Dear colleague,

In your acceptor-doped SrTiO$_3$ bicrystals, a charged boundary core draws defects of one sign towards it and repels those of the other. Suppose that acceptors and oxygen vacancies carry opposite charges of equal size $ze$, that both have the bulk density $c$, and that both are mobile. The excess of the species with charge $q=\pm ze$, per unit area and on one side of the boundary, is then

$$\Gamma_q = 2L_D\,c\left[\exp\!\left(-\frac{q\phi_0}{2kT}\right)-1\right],\qquad L_D=\sqrt{\frac{\varepsilon kT}{2z^2e^2c}} .\tag{1}$$

Here $\phi_0$ is the potential at the core relative to the bulk, $e>0$ is the elementary charge, $k$ is Boltzmann's constant, $T$ is the temperature and $\varepsilon$ is the permittivity. The derivation rests on the following premises.

## Premises and conventions

1. **Geometry.** The core is a flat sheet at $x=0$ with charge $Q$ per unit area. The same crystal fills both half-spaces, and all quantities depend on $x$ alone and are symmetric about the sheet. I work in $x>0$, and "per side" refers to this half.
2. **Medium.** The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is uniform and independent of the field and of $c$.
3. **Charges.** Oxygen vacancies have charge $+ze$ and density $n_+(x)$. Acceptors have charge $-ze$ and density $n_-(x)$. No other species contributes to the space charge, and the two do not form associates.
4. **Dilution.** Each species occupies a small fraction of its sites, and its members interact through the mean potential $\phi(x)$ alone. No elastic or chemical energy varies with position in $x>0$.
5. **Equilibrium.** Both species have equilibrated at the temperature $T$.
6. **Bulk.** Far from the core, $\phi\to0$, $\phi'\to0$ and $n_\pm\to c$.
7. **Continuum.** The densities are smooth functions of $x$.

In SrTiO$_3$ the choice $z=2$ describes doubly charged oxygen vacancies together with a divalent acceptor ion on the site of Ti$^{4+}$. A trivalent ion on that site would have the relative charge $-e$. A neutral bulk would then need two acceptors per vacancy, contrary to the equal densities of premise 6, so equation (1) is not the formula for that case.

The excess is defined by

$$\Gamma_\pm=\int_0^\infty\left[n_\pm(x)-c\right]dx .\tag{2}$$

It counts defects in the space charge. Defects inside the core belong to the sheet, and their charge is part of $Q$.

## From equilibrium to the densities

For a dilute species the electrochemical potential, measured from its chemical potential in the bulk, is

$$\tilde\mu_\pm(x)=kT\ln\frac{n_\pm(x)}{c}\pm ze\,\phi(x).$$

The first term is the configurational part for small site fractions, and the second is the electrical energy. In equilibrium $\tilde\mu_\pm$ is the same at every $x$. Its value far from the core is zero, because there $n_\pm=c$ and $\phi=0$. With the reduced potential

$$y(x)=\frac{ze\,\phi(x)}{kT},\qquad y_0=\frac{ze\,\phi_0}{kT},$$

it follows that

$$n_+=c\,e^{-y},\qquad n_-=c\,e^{+y}.\tag{3}$$

A positive core potential therefore enriches the acceptors and depletes the vacancies.

## From the densities to the potential

The charge density in $x>0$ is

$$\rho=ze\,(n_+-n_-)=ze\,c\,(e^{-y}-e^{y})=-2ze\,c\,\sinh y .$$

Poisson's equation $\varepsilon\phi''=-\rho$, multiplied by $ze/(\varepsilon kT)$, becomes

$$y''=\frac{2z^2e^2c}{\varepsilon kT}\sinh y=\frac{\sinh y}{L_D^2},\tag{4}$$

which identifies the length $L_D$ of equation (1).

To integrate once, multiply by $2y'$. The left side is then the derivative of $y'^2$, and the right side is the derivative of $2\cosh y/L_D^2$. Both $y$ and $y'$ vanish far from the core, which fixes the constant:

$$y'^2=\frac{2(\cosh y-1)}{L_D^2}=\frac{4}{L_D^2}\sinh^2\frac y2 .$$

The sign of the root needs an argument. Take $y_0>0$. If $y$ reached zero at some finite $x$, then $y'$ would vanish there too. Equation (4) with these two starting values has the unique solution $y=0$ everywhere, which contradicts $y_0>0$. So $y$ stays positive and $y'$ never vanishes. Being continuous, $y'$ keeps one sign, and this sign is negative because $y$ falls from $y_0$ to zero. For $y_0<0$ the same argument applies to $-y$. Both cases are contained in

$$y'=-\frac{2}{L_D}\sinh\frac y2 .\tag{5}$$

## The excess of each species

The potential is monotonic, so it can replace $x$ as the variable of integration. Equation (5) gives $dx=-L_D\,dy/[2\sinh(y/2)]$. As $x$ runs from $0$ to $\infty$, $y$ runs from $y_0$ to $0$, and the minus sign reverses these limits. Equations (2) and (3) then give

$$\Gamma_\pm=c\,L_D\int_0^{y_0}\frac{e^{\mp y}-1}{2\sinh(y/2)}\,dy .$$

The numerators factorise as

$$e^{-y}-1=-2e^{-y/2}\sinh\frac y2,\qquad e^{y}-1=2e^{y/2}\sinh\frac y2 .$$

The hyperbolic sine cancels, and the remaining integrals are elementary:

$$\Gamma_+=-c\,L_D\int_0^{y_0}e^{-y/2}dy=2L_Dc\left(e^{-y_0/2}-1\right),$$

$$\Gamma_-=c\,L_D\int_0^{y_0}e^{y/2}dy=2L_Dc\left(e^{y_0/2}-1\right).\tag{6}$$

With $q=\pm ze$ these two lines are equation (1). The factor $1/2$ in the exponent arises because a higher potential raises the local acceptor density as $e^{y}$ but also steepens the profile, as equation (5) shows.

For $\phi_0>0$, dividing the acceptor excess by the vacancy deficit gives

$$\frac{\Gamma_-}{|\Gamma_+|}=e^{y_0/2}.\tag{7}$$

The two are equal in the limit of small $y_0$, and the acceptors take a growing share as $y_0$ rises. If you know $\Gamma_-$ and $c$, equation (6) also gives the core potential within the model:

$$\phi_0=\frac{2kT}{ze}\ln\!\left(1+\frac{\Gamma_-}{2L_Dc}\right).$$

## Balance with the core charge

The space charge on one side is the charge-weighted sum of the two excesses:

$$ze\,(\Gamma_+-\Gamma_-)=2zeL_Dc\left(e^{-y_0/2}-e^{y_0/2}\right)=-4zeL_Dc\,\sinh\frac{y_0}{2}.$$

Gauss's law supplies the core charge separately. The displacement jumps by $Q$ across the sheet, and by symmetry the fields on its two faces are equal and opposite. Hence, with equation (5),

$$Q=-2\varepsilon\,\phi'(0^+)=\frac{4\varepsilon kT}{zeL_D}\sinh\frac{y_0}{2}.$$

The definition of $L_D$ gives $\varepsilon kT=2z^2e^2cL_D^2$, so that

$$Q=8zeL_Dc\,\sinh\frac{y_0}{2}=2ze\,(\Gamma_--\Gamma_+).\tag{8}$$

The factor $2$ counts the two crystals. For a positive core, the acceptor excess and the vacancy deficit both contribute to the compensation.

## How the excess depends on doping

The prefactor in equation (1) can be written as

$$2L_Dc=\frac{\sqrt{2\varepsilon kT\,c}}{ze}.$$

**At fixed core potential**, temperature and permittivity, the bracket in equation (1) does not change, and both excesses scale as $\sqrt c$. The density grows as $c$, while the width of the space charge shrinks as $1/\sqrt c$.

**At fixed core charge** the potential changes with doping, and the square-root law no longer follows. Take $Q>0$ and set $g=2L_Dc$ and $h=Q/(4ze)$. Equation (8) then reads $g\sinh(y_0/2)=h$. Since $e^{w}=\sinh w+\sqrt{1+\sinh^2w}$ for real $w$, equation (6) becomes

$$\Gamma_-=h+\sqrt{h^2+g^2}-g .\tag{9}$$

Its derivative with respect to $g$ is $g/\sqrt{h^2+g^2}-1$, which is negative. The acceptor excess therefore falls as the doping rises. It starts from $2h=Q/(2ze)$ for $g\to0$, where accumulated acceptors carry the whole compensation. It tends to $h=Q/(4ze)$ for $g\to\infty$, where acceptors and vacancies share the compensation equally. These are limits of the model equations, taken with all premises kept.

Within the model, for a positive core at a given temperature, $\Gamma_-$ thus rises as $\sqrt c$ if $\phi_0$ is fixed, and falls with doping if $Q$ is fixed.

## How deep the excess reaches

Equation (5) can be integrated once more. The derivative of $\ln\tanh(y/4)$ is $1/[2\sinh(y/2)]$, so for $y_0>0$

$$\tanh\frac{y(x)}4=\tanh\frac{y_0}4\;e^{-x/L_D}.\tag{10}$$

The acceptor excess between the core and a depth $d$ follows from the integral in equation (6), with $y(d)$ as the lower limit:

$$\Gamma_-(d)=2L_Dc\left(e^{y_0/2}-e^{y(d)/2}\right).$$

Let $x_{1/2}$ be the depth that contains half of $\Gamma_-$, and write $E=e^{y_0/2}$. Half the excess is reached where $e^{y/2}=(E+1)/2$. Because $\tanh(y/4)=(e^{y/2}-1)/(e^{y/2}+1)$, the two values needed in equation (10) are

$$\tanh\frac{y_0}{4}=\frac{E-1}{E+1},\qquad \tanh\frac{y(x_{1/2})}{4}=\frac{E-1}{E+3}.$$

Their ratio gives

$$x_{1/2}=L_D\ln\frac{E+3}{E+1}.\tag{11}$$

For small $y_0$ this tends to $L_D\ln2$, and it decreases as $y_0$ rises. A strongly charged core therefore holds its acceptors closer than $L_D$ alone suggests.

## Numerical illustration: a bicrystal with divalent acceptors

Consider a model bicrystal annealed at 1500 K until both species have equilibrated. Five quantities are assumed parameters of the model:

- a charge number $z=$ 2 for both species, which have the charges $\pm ze$;

- acceptors on 0.01 percent of the titanium sites in the bulk;
- a relative permittivity of 60 at the annealing temperature;
- a core potential of 0.2 V;
- a cubic cell edge at the annealing temperature equal to the compiled room-temperature value for SrTiO$_3$, $a=$ 3.905 Å (Zhang 2017).

There is one titanium site per cell, so the bulk density of acceptors, and by neutrality that of vacancies, is the site fraction divided by $a^3$:

$$c=\frac{f_A}{a^3},$$

which is 1.68 × 10¹⁸ cm$^{-3}$. Equation (1) gives $L_D=$ 5.65 nm, and the reduced core potential is $y_0=$ 3.09.

The premises of dilution and continuum can be compared with these values. The acceptor density is greatest at the core, where equation (3) puts acceptors on 0.221 percent of the titanium sites, less than one site in a hundred. The reduced potential is steepest there too, and equation (5) gives $1/|y'(0^+)|=$ 1.26 nm, which is longer than the cell edge.

Equation (6) then yields, per side:

- an acceptor excess $\Gamma_-=$ 7.02 × 10¹² cm$^{-2}$;
- a vacancy deficit $|\Gamma_+|=$ 1.49 × 10¹² cm$^{-2}$.

Their ratio is 4.70, as equation (7) requires. The whole boundary has two sides, so its space charge holds 1.40 × 10¹³ excess acceptors per cm$^2$. Equation (8) gives the positive core charge that this space charge balances, $Q=$ 0.0545 C m$^{-2}$. By equation (11), half of the acceptor excess on each side lies within 1.70 nm of the core.

Now let the bulk acceptor fraction be four times larger, with temperature and permittivity unchanged. If the core potential stays fixed, the acceptor excess per side doubles to 1.40 × 10¹³ cm$^{-2}$. If the core charge stays fixed instead, equation (9) gives 6.16 × 10¹² cm$^{-2}$, which is less than at the original doping.

The plot below shows the acceptor excess per side against the bulk acceptor fraction at 1500 K and $\varepsilon_r=$ 60, with either the core potential held at 0.2 V or the core charge held at 0.0545 C m$^{-2}$. The two curves cross at the original doping, where both conditions describe the same boundary. With increasing doping, the excess rises at fixed potential and falls at fixed charge.

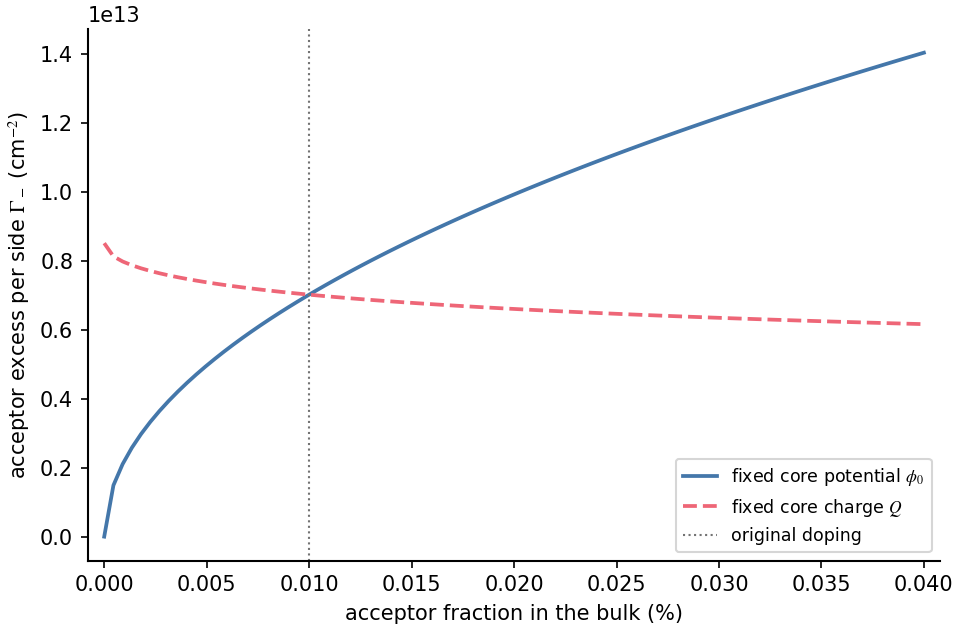

